\section*{The Legendre hierarchy for the depth moments of implanted ions}

\subsection*{Premises and result}

An ion of mass $m_1$ and energy $E$ starts at depth $z=0$, moving at an angle $\theta$ to the $z$ axis, with direction cosine $\eta=\cos\theta$. It slows down among atoms of mass $m_2$ and comes to rest at a random depth $z$. Three premises define the slowing down.

\begin{description}
\item[P1.] The amorphous target is infinite, homogeneous and isotropic. It consists of one kind of atom, at rest, with number density $N$, and the ions do not change it. The plane $z=0$ is no boundary, so negative depths are allowed.
\item[P2.] Nuclear collisions are binary, elastic, instantaneous and non-relativistic. The probability per unit path length of an energy transfer between $T$ and $T+dT$ is $N\,d\sigma(E,T)$, whatever happened before. It varies continuously with $E$, and the total cross section $\sigma(E)$ is finite for $E>0$. The azimuth $\psi$ of each deflection is uniform and independent of everything else.
\item[P3.] Between collisions the ion moves in a straight line and loses energy to electrons at the rate $dE/ds=-NS_e(E)$, where $s$ is the path length. The stopping cross section $S_e$ is continuous and positive for $E>0$, and the integral in Eq.~\eqref{eq:bound} converges. The ion stops when its energy reaches zero.
\end{description}

Collisions remove energy, so no path is longer than the one without collisions:
\begin{equation}
|z|\le L_{\max}(E)=\int_0^E\frac{dE'}{NS_e(E')}.
\label{eq:bound}
\end{equation}
Hence all moments of $z$ exist, and those of order $n\ge1$ tend to zero with $E$.

Let $\phi$ be the deflection of the ion in the laboratory frame, $t=T/E$ and $A=m_2/m_1$. Conservation of momentum gives $m_2T=m_1E+m_1(E-T)-2m_1\sqrt{E(E-T)}\cos\phi$, that is
\begin{equation}
\cos\phi=\frac{1-\tfrac12(1+A)t}{\sqrt{1-t}},\qquad 0\le t\le\gamma=\frac{4A}{(1+A)^2}.
\label{eq:kin}
\end{equation}
The direction cosine after the collision is $\eta'=\eta\cos\phi+\sqrt{1-\eta^2}\,\sin\phi\cos\psi$.

Both derivations use two properties of the Legendre polynomials $P_l$. The first is their recurrence relation,
\begin{equation}
(2l+1)\,\eta P_l(\eta)=(l+1)P_{l+1}(\eta)+lP_{l-1}(\eta).
\label{eq:rec}
\end{equation}
The second is the addition theorem averaged over the azimuth,
\begin{equation}
\langle P_l(\eta')\rangle_\psi\equiv\frac1{2\pi}\int_0^{2\pi}P_l(\eta')\,d\psi=P_l(\cos\phi)\,P_l(\eta).
\label{eq:add}
\end{equation}

Define the depth moments $M^n$ and their Legendre coefficients $F_l^n$, with $n$ an index on both, by
\begin{equation}
M^n(E,\eta)=\langle z^n\rangle=\sum_{l\ge0}(2l+1)F_l^n(E)P_l(\eta).
\label{eq:def}
\end{equation}
The result to be derived is, for $n\ge1$,
\begin{equation}
n\left[lF_{l-1}^{n-1}(E)+(l+1)F_{l+1}^{n-1}(E)\right]=(2l+1)\,\mathcal L_lF_l^n(E),
\label{eq:hier}
\end{equation}
where the operator $\mathcal L_l$ acts on a function of energy as
\begin{equation}
\mathcal L_lg(E)=N\int d\sigma\,\bigl[g(E)-P_l(\cos\phi)\,g(E-T)\bigr]+NS_e(E)\frac{dg}{dE}.
\label{eq:op}
\end{equation}
Every ion stops somewhere, so $M^0=1$ and $F_l^0=\delta_{l0}$. Equation~\eqref{eq:bound} gives $F_l^n(0)=0$ for $n\ge1$. The system is closed at every order by the rule, also to be derived,
\begin{equation}
F_l^n=0\quad\text{unless } l\le n \text{ and } n-l \text{ is even}.
\label{eq:close}
\end{equation}

\subsection*{Route A: the backward transport equation}

Let $f(z,E,\eta)\,dz$ be the probability of stopping in $dz$. Take $f$ to be differentiable in $z$ and $E$, as a generalised function if necessary. This route finds an equation for $f$ by examining the first short stretch $\delta s$ of the path.

\paragraph{Predict.} \emph{The ion either collides within $\delta s$ or does not. With which arguments does $f$ describe the rest of its journey in each case?}

With probability $1-N\sigma\,\delta s$ there is no collision. The ion then starts afresh from depth $\eta\,\delta s$, with energy $E-NS_e\,\delta s$ and unchanged direction. By P1 a displaced start displaces the whole distribution, so its first argument becomes $z-\eta\,\delta s$. With probability $N\,d\sigma\,\delta s$ there is a collision, and the ion starts afresh with $E-T$ and $\eta'$. This probability is already of first order, so the small shifts of depth and energy contribute to that term at higher order. Adding the two cases,
\begin{equation}
\begin{split}
f(z,E,\eta)={}&(1-N\sigma\,\delta s)\,f(z-\eta\,\delta s,\,E-NS_e\,\delta s,\,\eta)\\
&+N\,\delta s\int d\sigma\,\langle f(z,E-T,\eta')\rangle_\psi+o(\delta s).
\end{split}
\label{eq:balance}
\end{equation}
Expand the first term, cancel $f$, divide by $\delta s$ and let $\delta s\to0$. With $\sigma=\int d\sigma$ this gives the backward equation
\begin{equation}
-\eta\frac{\partial f}{\partial z}=N\int d\sigma\,\bigl[f(z,E,\eta)-\langle f(z,E-T,\eta')\rangle_\psi\bigr]+NS_e\frac{\partial f}{\partial E}.
\label{eq:back}
\end{equation}

\paragraph{Predict.} \emph{Multiply by $z^n$ and integrate over all depths. Which side changes the order of the moment, and with what sign?}

The operations on the right act on $E$ and $\eta$, so they keep the order $n$. On the left, integration by parts gives $-\int z^n\,\partial_zf\,dz=n\int z^{n-1}f\,dz$. There is no boundary term, because $f$ vanishes for $|z|>L_{\max}$. Therefore
\begin{equation}
n\eta M^{n-1}=N\int d\sigma\,\bigl[M^n(E,\eta)-\langle M^n(E-T,\eta')\rangle_\psi\bigr]+NS_e\frac{\partial M^n}{\partial E}.
\label{eq:mom}
\end{equation}
Each moment is driven by the one below it.

\paragraph{Predict.} \emph{Tilting the launch direction rotates the cloud of stopping points rigidly. How complicated can the dependence of $M^n$ on $\eta$ be?}

Resolve the displacement of the stopped ion into a component $r_\parallel$ along the launch direction and a transverse part of length $r_\perp$ and azimuth $\chi$. By isotropy the joint distribution of $r_\parallel$ and $r_\perp$ does not depend on $\eta$, and $\chi$ is uniform and independent of both. The depth is
\begin{equation}
z=r_\parallel\,\eta+r_\perp\sqrt{1-\eta^2}\,\cos\chi .
\label{eq:geom}
\end{equation}
In the binomial expansion of $z^n$ the odd powers of $\cos\chi$ average to zero. The surviving terms are proportional to $\eta^{n-2k}(1-\eta^2)^k$ with integer $k$. Thus $M^n$ is a polynomial in $\eta$ of degree at most $n$ and of parity $(-1)^n$. Since $P_l$ has degree $l$ and parity $(-1)^l$, rule~\eqref{eq:close} follows, and the sum in Eq.~\eqref{eq:def} is finite.

\paragraph{Predict.} \emph{Insert that sum into Eq.~\eqref{eq:mom}. Which side mixes different values of $l$?}

The left side does, through the factor $\eta$. Apply Eq.~\eqref{eq:rec} to each term and collect the coefficient of each polynomial:
\begin{equation}
\begin{split}
n\eta M^{n-1}&=n\sum_lF_l^{n-1}\bigl[(l+1)P_{l+1}+lP_{l-1}\bigr]\\
&=\sum_ln\bigl[lF_{l-1}^{n-1}+(l+1)F_{l+1}^{n-1}\bigr]P_l(\eta).
\end{split}
\label{eq:left}
\end{equation}
On the right, Eq.~\eqref{eq:add} turns each $P_l(\eta')$ into $P_l(\cos\phi)P_l(\eta)$, so that side equals $\sum_l(2l+1)\,(\mathcal L_lF_l^n)\,P_l(\eta)$. The $P_l$ are linearly independent, and equating their coefficients gives Eq.~\eqref{eq:hier}. This completes Route A.

\subsection*{Route B: averaging along trajectories}

This route uses neither the density $f$ nor its transport equation. It first constructs the coefficients $F_l^n$ as averages over paths and then finds the equation they satisfy.

Consider one trajectory of total length $L$, with energy $E_s$ and direction cosine $\eta_s$ after a path length $s$. The depth still to be gained at that point is $Z(s)=\int_s^L\eta_{s'}\,ds'$. Thus $Z(0)=z$, $Z(L)=0$ and, between collisions, $dZ/ds=-\eta_s$.

\paragraph{Predict.} \emph{Can $z^n$ be written as a single integral along this trajectory?}

Integrating the derivative of $Z^n$ from $0$ to $L$ gives
\begin{equation}
z^n=n\int_0^L\eta_s\,Z(s)^{n-1}\,ds .
\label{eq:path}
\end{equation}
Now average over trajectories. By Eq.~\eqref{eq:bound} the integrand and the range are bounded, so the average may be taken inside the integral. Given the history up to $s$, premises P1 to P3 make the remainder a new trajectory launched with $E_s$ and $\eta_s$. The conditional mean of $Z(s)^{n-1}$ is therefore $M^{n-1}(E_s,\eta_s)$, and
\begin{equation}
M^n(E,\eta)=\left\langle\int_0^Ln\,\eta_s\,M^{n-1}(E_s,\eta_s)\,ds\right\rangle .
\label{eq:markov}
\end{equation}

Proceed by induction. Suppose that $M^{n-1}$ is a finite Legendre sum obeying rule~\eqref{eq:close}, as $M^0=1$ is. By Eq.~\eqref{eq:rec}, the integrand of Eq.~\eqref{eq:markov} is then the finite sum $\sum_l(2l+1)Q_l^n(E_s)P_l(\eta_s)$, with
\begin{equation}
Q_l^n=\frac{n}{2l+1}\left[lF_{l-1}^{n-1}+(l+1)F_{l+1}^{n-1}\right].
\label{eq:source}
\end{equation}

\paragraph{Predict.} \emph{Fix the path lengths $s_j$ at which collisions occur and the transfers $T_j$. What is still random, and what is the mean of $P_l(\eta_s)$?}

Collision rates and energy losses do not depend on direction. Fixing this energy history therefore fixes $E_s$, $L$ and, through Eq.~\eqref{eq:kin}, every deflection $\phi_j$, while the azimuths remain independent and uniform. Average over the azimuth of the last collision before $s$. By Eq.~\eqref{eq:add}, the result is $P_l(\cos\phi_j)$ times $P_l$ of the preceding direction cosine. Repeating this back to the launch gives
\begin{equation}
\langle P_l(\eta_s)\rangle_{\text{azimuths}}=W_l(s)\,P_l(\eta),\qquad W_l(s)=\prod_{s_j\le s}P_l(\cos\phi_j).
\label{eq:weight}
\end{equation}
The weight $W_l$ starts at $1$, and $|W_l|\le1$ because $|P_l|\le1$ on $[-1,1]$. For a function $h$ of energy define
\begin{equation}
\mathcal G_lh(E)=\left\langle\int_0^LW_l(s)\,h(E_s)\,ds\right\rangle,
\label{eq:green}
\end{equation}
where the average now runs over energy histories starting at $E$. Equation~\eqref{eq:markov} becomes $M^n=\sum_l(2l+1)(\mathcal G_lQ_l^n)P_l(\eta)$, so that
\begin{equation}
F_l^n=\mathcal G_lQ_l^n .
\label{eq:sol}
\end{equation}
By the induction hypothesis, $Q_l^n$ vanishes unless $l\le n$ and $n-l$ is even. The same then holds for $F_l^n$, which proves rule~\eqref{eq:close} at every order.

It remains to relate $\mathcal G_l$ to $\mathcal L_l$. Call a function $g$ regular if it is continuous with $g(0)=0$, if $dg/dE$ and $\mathcal L_lg$ are continuous for $E>0$, and if $\mathcal L_lg$ stays bounded as $E\to0$. This route takes the $F_l^n$ with $n\ge1$ to be regular.

\paragraph{Predict.} \emph{Follow $X(s)=W_l(s)\,g(E_s)$ along a path, for regular $g$. What are its first and last values, and at what mean rate does it change?}

It starts at $g(E)$ and ends at zero, since $|W_l|\le1$ and $g(0)=0$. Between collisions it changes at the rate $-W_lNS_e\,dg/dE$. At a collision it jumps by
\begin{equation}
\Delta X=W_l\,\bigl[P_l(\cos\phi)\,g(E_s-T)-g(E_s)\bigr],
\label{eq:jump}
\end{equation}
with $W_l$ and $E_s$ taken just before the collision. Such jumps occur at the rate $N\,d\sigma$ per unit path length. By Eq.~\eqref{eq:op}, drift and jumps together give the mean rate $-W_l\,\mathcal L_lg(E_s)$.

Add up these changes until the energy first falls below a small value $\varepsilon$; up to that point the collision rate is bounded, by P2. As $\varepsilon\to0$ the remaining value of $X$ tends to zero, and the mean total change tends to $-g(E)$. Hence
\begin{equation}
g=\mathcal G_l\,\mathcal L_lg .
\label{eq:inverse}
\end{equation}
Put $g=F_l^n$ and subtract Eq.~\eqref{eq:sol}. The function $h=\mathcal L_lF_l^n-Q_l^n$ then satisfies $\mathcal G_lh=0$ at every energy.

\paragraph{Predict.} \emph{The weights $W_l$ can be negative. Could a continuous, nonzero $h$ average to zero for every starting energy?}

It could not. Split the integral in Eq.~\eqref{eq:green} at a small path length $\delta s$. The weight is a product over collisions, so it factorises there:
\begin{equation}
\mathcal G_lh(E)=h(E)\,\delta s+\bigl\langle W_l(\delta s)\,\mathcal G_lh(E_{\delta s})\bigr\rangle+o(\delta s).
\label{eq:split}
\end{equation}
Both terms containing $\mathcal G_lh$ vanish. Dividing by $\delta s$ and letting $\delta s\to0$ leaves $h(E)=0$. Thus $\mathcal L_lF_l^n=Q_l^n$, which by Eq.~\eqref{eq:source} is Eq.~\eqref{eq:hier}. This completes Route B.

\subsection*{What each route assumes}

\paragraph{Predict.} \emph{Where did each route use homogeneity, isotropy and the absence of memory?}

Route A uses homogeneity and the absence of a boundary when it shifts $z$ in Eq.~\eqref{eq:balance}. It uses the absence of memory when it restarts the ion after the first stretch. Isotropy enters through the direction-independent rates, the uniform azimuth and the rigid rotation behind Eq.~\eqref{eq:geom}, which supplies the closure. Its additional premise is a differentiable density $f$, with depth integration interchangeable with the energy derivative and the collision integral. It yields Eq.~\eqref{eq:back} for the whole distribution as well as the equations for the moments.

Route B uses homogeneity, the absence of a boundary and the absence of memory at every point of the path, in Eq.~\eqref{eq:markov}. Isotropy enters when the energy history is separated from the azimuths in Eq.~\eqref{eq:weight}, and the closure follows by induction. Its additional premise is the regularity of the coefficients $F_l^n$. It also proves uniqueness: if a regular $g$ satisfies $\mathcal L_lg=Q_l^n$, Eqs.~\eqref{eq:inverse} and \eqref{eq:sol} give $g=\mathcal G_lQ_l^n=F_l^n$.

Both routes use the bound~\eqref{eq:bound}, and neither needs a particular form of $d\sigma$. In both, each equation of order $n$ contains a single unknown function, and its source is known from order $n-1$. The first four moments therefore require $1+2+2+3=8$ functions, with no truncation in $l$.

\subsection*{Four moments for boron in a model of amorphous silicon}

Take boron ions of mass 11 amu and energy $E_0={}$30 keV, launched along the $z$ axis among silicon atoms of mass 28 amu. Then $A={}$2.55 and $\gamma={}$0.810. Assume a model in which both stopping powers are proportional to the ion speed:
\begin{equation}
N\,d\sigma=\frac{3\,t^{-5/4}\,dt}{4\gamma^{3/4}D(E)},\qquad NS_e=\frac{\kappa E}{D(E)},\qquad D(E)=D_0\sqrt{\frac{E}{E_0}}.
\label{eq:model}
\end{equation}
Restrict the transfers to $t_0\le t\le\gamma$ with $t_0>0$, so that P2 holds, and let $t_0\to0$ in the results. In this limit the nuclear stopping power is $NS_n=N\int T\,d\sigma=E/D$, and $\kappa=S_e/S_n$. Assume the values $NS_n={}$100 eV/nm and $NS_e={}$200 eV/nm at $E_0$. They give $D_0={}$300 nm and $\kappa={}$2.0. Premise P3 holds, with $L_{\max}=2D/\kappa$.

\paragraph{Predict.} \emph{The model contains one length, $D(E)$. How should $F_l^n$ depend on energy?}

Try $F_l^n=a_l^nD^n$ with constant $a_l^n$. Since $D(E-T)=D(E)\sqrt{1-t}$, Eq.~\eqref{eq:op} gives $\mathcal L_lD^n=\lambda_l^nD^{n-1}$, where in the limit $t_0\to0$
\begin{equation}
\lambda_l^n=\frac{n\kappa}{2}+\frac{3}{4\gamma^{3/4}}\int_0^\gamma\bigl[1-(1-t)^{n/2}P_l(\cos\phi)\bigr]\,t^{-5/4}\,dt .
\label{eq:lam}
\end{equation}
The bracket is of order $t$ at small $t$, so the integral converges. The hierarchy becomes algebraic:
\begin{equation}
a_l^n=\frac{n\left[la_{l-1}^{n-1}+(l+1)a_{l+1}^{n-1}\right]}{(2l+1)\,\lambda_l^n},\qquad a_l^0=\delta_{l0}.
\label{eq:alg}
\end{equation}
The trial functions are regular, so the uniqueness proved in Route B identifies them with the moment coefficients.

Put $w=1-t$ and $u=\sqrt{w}\cos\phi=1-\tfrac12(1+A)t$. For the pairs allowed by rule~\eqref{eq:close}, $w^{n/2}P_l(\cos\phi)$ is a polynomial in $u$ and $w$, and hence in $t$. The integral in Eq.~\eqref{eq:lam}, with its prefactor, replaces each power $t^j$ in the bracket by $3\gamma^{j-1}/(4j-1)$. For the first two orders this gives
\begin{equation}
\lambda_1^1=\frac{1+A+\kappa}{2},\qquad \lambda_0^2=1+\kappa,\qquad \lambda_2^2=1+\kappa+\frac{6A}{7}.
\label{eq:low}
\end{equation}
The same replacement and Eq.~\eqref{eq:alg} fill the table from top to bottom.

\begin{center}
\begin{tabular}{ccccc}
\hline
$n$ & $l$ & $w^{n/2}P_l(\cos\phi)$ & $\lambda_l^n$ & $a_l^n$\\
\hline
1 & 1 & $u$ & 2.773 & 0.1202\\
2 & 0 & $w$ & 3.000 & 0.08015\\
2 & 2 & $(3u^2-w)/2$ & 5.182 & 0.01856\\
3 & 1 & $uw$ & 5.157 & 0.02274\\
3 & 3 & $(5u^3-3uw)/2$ & 7.370 & 0.003238\\
4 & 0 & $w^2$ & 5.653 & 0.01609\\
4 & 2 & $w(3u^2-w)/2$ & 7.353 & 0.006005\\
4 & 4 & $(35u^4-30u^2w+3w^2)/8$ & 9.411 & 6.117 × 10⁻⁴\\
\hline
\end{tabular}
\end{center}

\paragraph{Predict.} \emph{As a check, remove the nuclear collisions, so that $\lambda_l^n=n\kappa/2$. What must $M^2$ become?}

Every path is then straight and has length $L=2D/\kappa$, so $M^2$ must be $L^2\eta^2$. Equation~\eqref{eq:alg} gives $F_1^1=L/3$, $F_0^2=L^2/3$ and $F_2^2=2L^2/15$. Hence $M^2=L^2\left[\tfrac13+\tfrac23P_2(\eta)\right]=L^2\eta^2$, as required.

\paragraph{Predict.} \emph{Restore the collisions. Which combinations of the table entries give the moments for launch along the axis?}

At $\eta=1$ every $P_l$ equals $1$, so Eq.~\eqref{eq:def} gives
\begin{equation}
\begin{aligned}
\langle z\rangle&=3a_1^1D_0=\frac{2D_0}{1+A+\kappa}, &\quad \langle z^2\rangle&=(a_0^2+5a_2^2)D_0^2,\\
\langle z^3\rangle&=(3a_1^3+7a_3^3)D_0^3, &\quad \langle z^4\rangle&=(a_0^4+5a_2^4+9a_4^4)D_0^4.
\end{aligned}
\label{eq:four}
\end{equation}
The mean projected range is $R_p=\langle z\rangle={}$108 nm. The higher moments are $\langle z^2\rangle={}$1.56 × 10⁴ nm$^2$, $\langle z^3\rangle={}$2.45 × 10⁶ nm$^3$ and $\langle z^4\rangle={}$4.18 × 10⁸ nm$^4$. The central moments $\mu_n=\langle(z-R_p)^n\rangle$ follow from the binomial theorem:
\begin{equation}
\begin{aligned}
\mu_2&=\langle z^2\rangle-R_p^2,\\
\mu_3&=\langle z^3\rangle-3R_p\langle z^2\rangle+2R_p^3,\\
\mu_4&=\langle z^4\rangle-4R_p\langle z^3\rangle+6R_p^2\langle z^2\rangle-3R_p^4.
\end{aligned}
\label{eq:central}
\end{equation}
For the model of Eq.~\eqref{eq:model}, with its two assumed stopping powers, the straggle is $\Delta R_p=\sqrt{\mu_2}={}$62.1 nm, the skewness is $\mu_3/\mu_2^{3/2}={}$−0.273 and the kurtosis is $\mu_4/\mu_2^2={}$2.57. The skewness is negative, so in the model's profile the deviations towards the shallow side of $R_p$ outweigh those towards the deep side in the cubic average.

The electronic stopping power $NS_e$ at $E_0$ is varied in the figure, which shows the model's skewness for boron and for ions of mass 4 and 75 amu in silicon, with $NS_n$ held at 100 eV/nm. For all three ions the skewness is positive when nuclear stopping dominates and negative when electronic stopping dominates. For boron the sign changes near the point where the two stopping powers are equal, so the assumed ratio $\kappa={}$2.0 lies on the negative side.

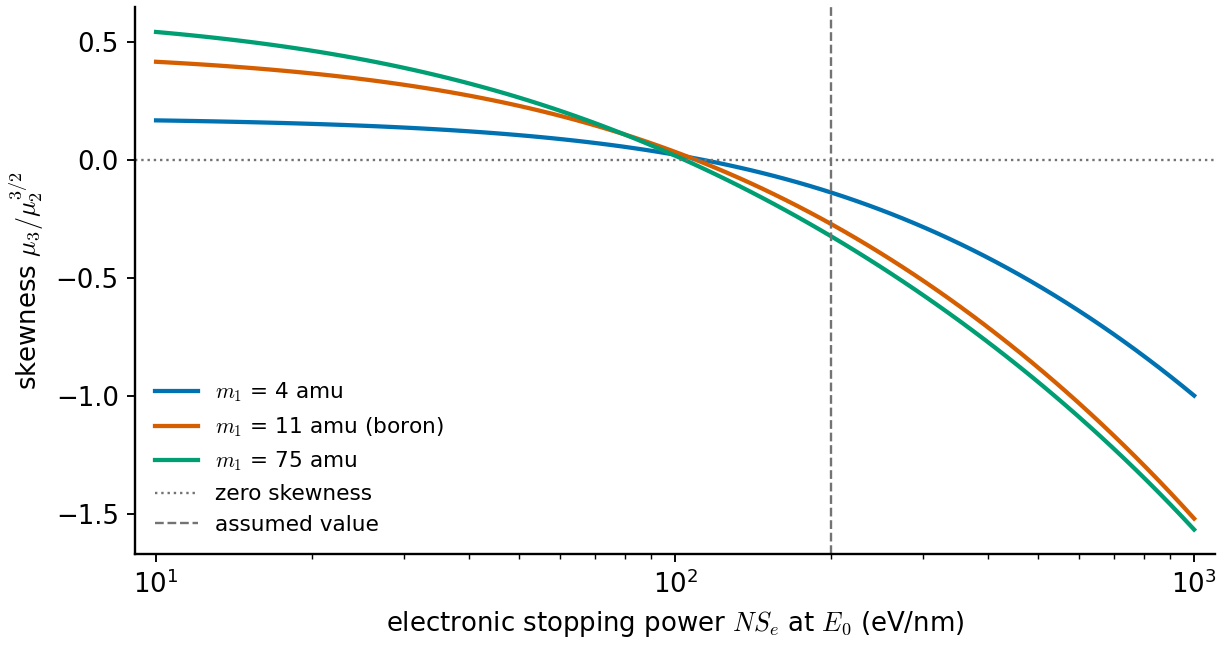

